# Supply energy and dissipation of a rail-to-rail CMOS transition

## One-node model

A copper bus wire of length 1 mm is represented by one node of voltage $v(t)$ with a capacitance $C$ = 200 fF to ground. The supply is $V$ = 0.8 V. Premises:

- $C$ and $V$ are constant, and there is no inductance.
- A pull-up joins the node to the supply and a pull-down joins it to ground. Neither stores charge or energy.
- One of the two conducts at a time, and there is no leakage.
- A transition runs to completion, from $0$ to $V$ or back, unless stated otherwise.

During a rise the pull-up carries the current $i=C\,dv/dt$ under the voltage drop $u=V-v$. The energy drawn from the supply and the heat released in the pull-up are

$$E_{\rm sup}=\int_0^\infty V i\,dt,\qquad Q_\uparrow=\int_0^\infty u\,i\,dt .$$

## Linear pull-up

Take $i=u/R$ and $v(0)=0$. With $\tau=RC$,

$$u=Ve^{-t/\tau},\qquad i=\frac VR\,e^{-t/\tau},$$

$$E_{\rm sup}=\frac{V^2}{R}\,\tau=CV^2,\qquad Q_\uparrow=\frac{V^2}{R}\,\frac\tau2=\frac12CV^2 .$$

The heating rate scales as $1/R$ and the duration as $R$, so $R$ cancels. The rise time, at which the drop $u$ has fallen to $V/10$, is $t_{90}=\tau\ln10$.

## Nonlinear pull-up

Replace the resistor by a square-law p-channel transistor with its gate at ground, threshold magnitude $V_T$ and overdrive $U=V-V_T>0$:

$$i=\begin{cases}kU^2/2, & u\ge U\quad\text{(saturation)},\\ k\,(Uu-u^2/2), & u\le U\quad\text{(triode)}.\end{cases}$$

**Saturation.** The current is constant, so $u$ falls linearly from $V$ to $U$ in the time $t_1=2CV_T/(kU^2)$. The charge $CV_T$ passes under the mean drop $(V+U)/2$ and releases

$$Q_1=\tfrac12C\,(V^2-U^2).$$

**Triode.** Put $\tau_n=C/(kU)$ and $s=(t-t_1)/\tau_n$. The equation $C\,du/dt=-i$ with $u=U$ at $s=0$ has the solution

$$u=\frac{2U}{1+e^s},\qquad i=\frac{2kU^2e^s}{(1+e^s)^2}.$$

The charge passed is $\int i\,dt=CU$, and the heat is

$$Q_2=4CU^2\int_0^\infty\frac{e^s\,ds}{(1+e^s)^3}=\tfrac12CU^2 .$$

**Sum.** $E_{\rm sup}=V(CV_T+CU)=CV^2$ and $Q_\uparrow=Q_1+Q_2=CV^2/2$. Both $k$ and $V_T$ cancel. For $U>V/10$, the rise time is $t_{90}=t_1+\tau_n\ln(20U/V-1)$.

## Numbers

Assume three model drivers:

- a strong one of 200 Ω in series with an assumed lumped wire resistance of 50 Ω, so that $R$ = 250 Ω;
- a weak one with a total $R$ = 1000 Ω;
- a transistor with $k$ = 8 mA/V² and $V_T$ = 0.3 V, with the wire resistance set to zero.

| Pull-up | $t_{90}$ (ps) | Initial heating rate (mW) | $E_{\rm sup}$ (fJ) | $Q_\uparrow$ (fJ) |
|---|---|---|---|---|
| Strong, linear | 115 | 2.56 | 128 | 64 |
| Weak, linear | 461 | 0.640 | 128 | 64 |
| Transistor | 182 | 0.800 | 128 | 64 |

The transistor releases 39 fJ in saturation and 25 fJ in the triode region. Series resistors carry the same current and share the heat in proportion to their resistances, so with the strong driver the model wire takes 12.8 fJ.

## General statement

Let the pull-up have any current–voltage law, time-dependent or not, that brings the node to $V$. Substituting $i\,dt=C\,dv$ removes the law from both integrals:

$$E_{\rm sup}=\int_0^V VC\,dv=CV^2,\qquad Q_\uparrow=\int_0^V(V-v)\,C\,dv=\tfrac12CV^2 .$$

These are the values found for all three drivers. The difference, $CV^2/2$, is stored in the capacitance.

The three drivers heat at different rates but approach the same total, $CV^2/2$ = 64 fJ. The curves show the heat released up to the time $t$ of a rise, $\int_0^t u\,i\,dt'=C(V^2-u^2)/2$, for $C$ = 200 fF and $V$ = 0.8 V. The transistor passes from saturation to the triode region at $t_1$ = 60 ps.

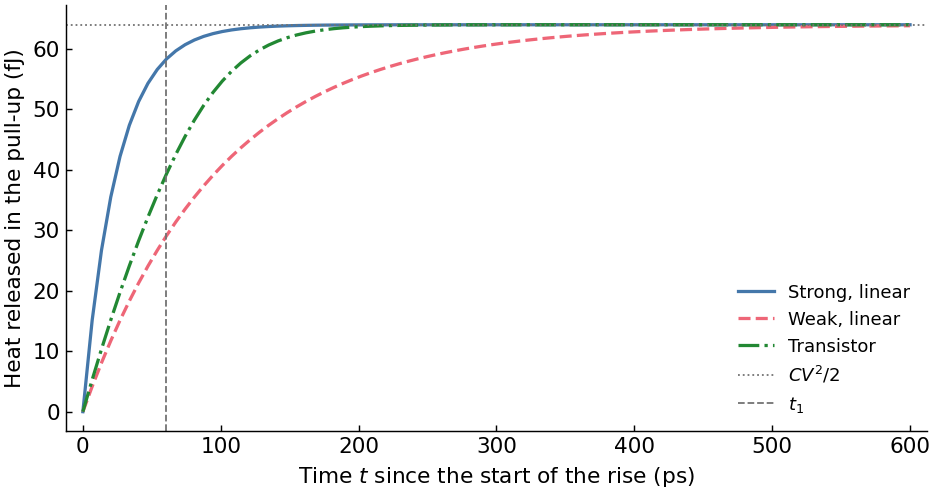

During the fall the supply delivers no charge. The pull-down carries $-C\,dv/dt$ under the drop $v$, so whatever its law,

$$Q_\downarrow=\int_0^V vC\,dv=\tfrac12CV^2 .$$

One rise and one fall therefore turn $CV^2$ = 128 fJ into heat.

## Mean power

Let $f$ be the clock frequency and $a$ the mean number of **rising** transitions per clock cycle. Rises and falls alternate and the stored energy is bounded, so over a long time the mean supply power equals the mean dissipation:

$$\boxed{P=a\,CV^2f}$$

A clock line has $a=1$. A data line carrying one independent, equiprobable bit per cycle rises when a 0 is followed by a 1, so $a=1/4$. At an assumed $f$ = 1 GHz the wire takes 128 µW as a clock line and 32 µW as a data line.

## Incomplete transitions

Drive the node as a clock line, through the same linear $R$ in both directions, for a time $1/(2f)$ each. With $x=e^{-1/(2f\tau)}$, the periodic high and low levels obey

$$V-v_H=(V-v_L)\,x,\qquad v_L=v_H\,x .$$

Hence $v_H=V/(1+x)$ and $v_H-v_L=V(1-x)/(1+x)$. The supply delivers the charge $C(v_H-v_L)$ per cycle, so

$$P=CV^2f\,\tanh\frac{1}{4f\tau}.$$

At the assumed frequency the last factor is 0.99991 for the strong driver and 0.848 for the weak one. The resistance-independent law $P=CV^2f$ is the limit $f\tau\to0$, in which each transition completes.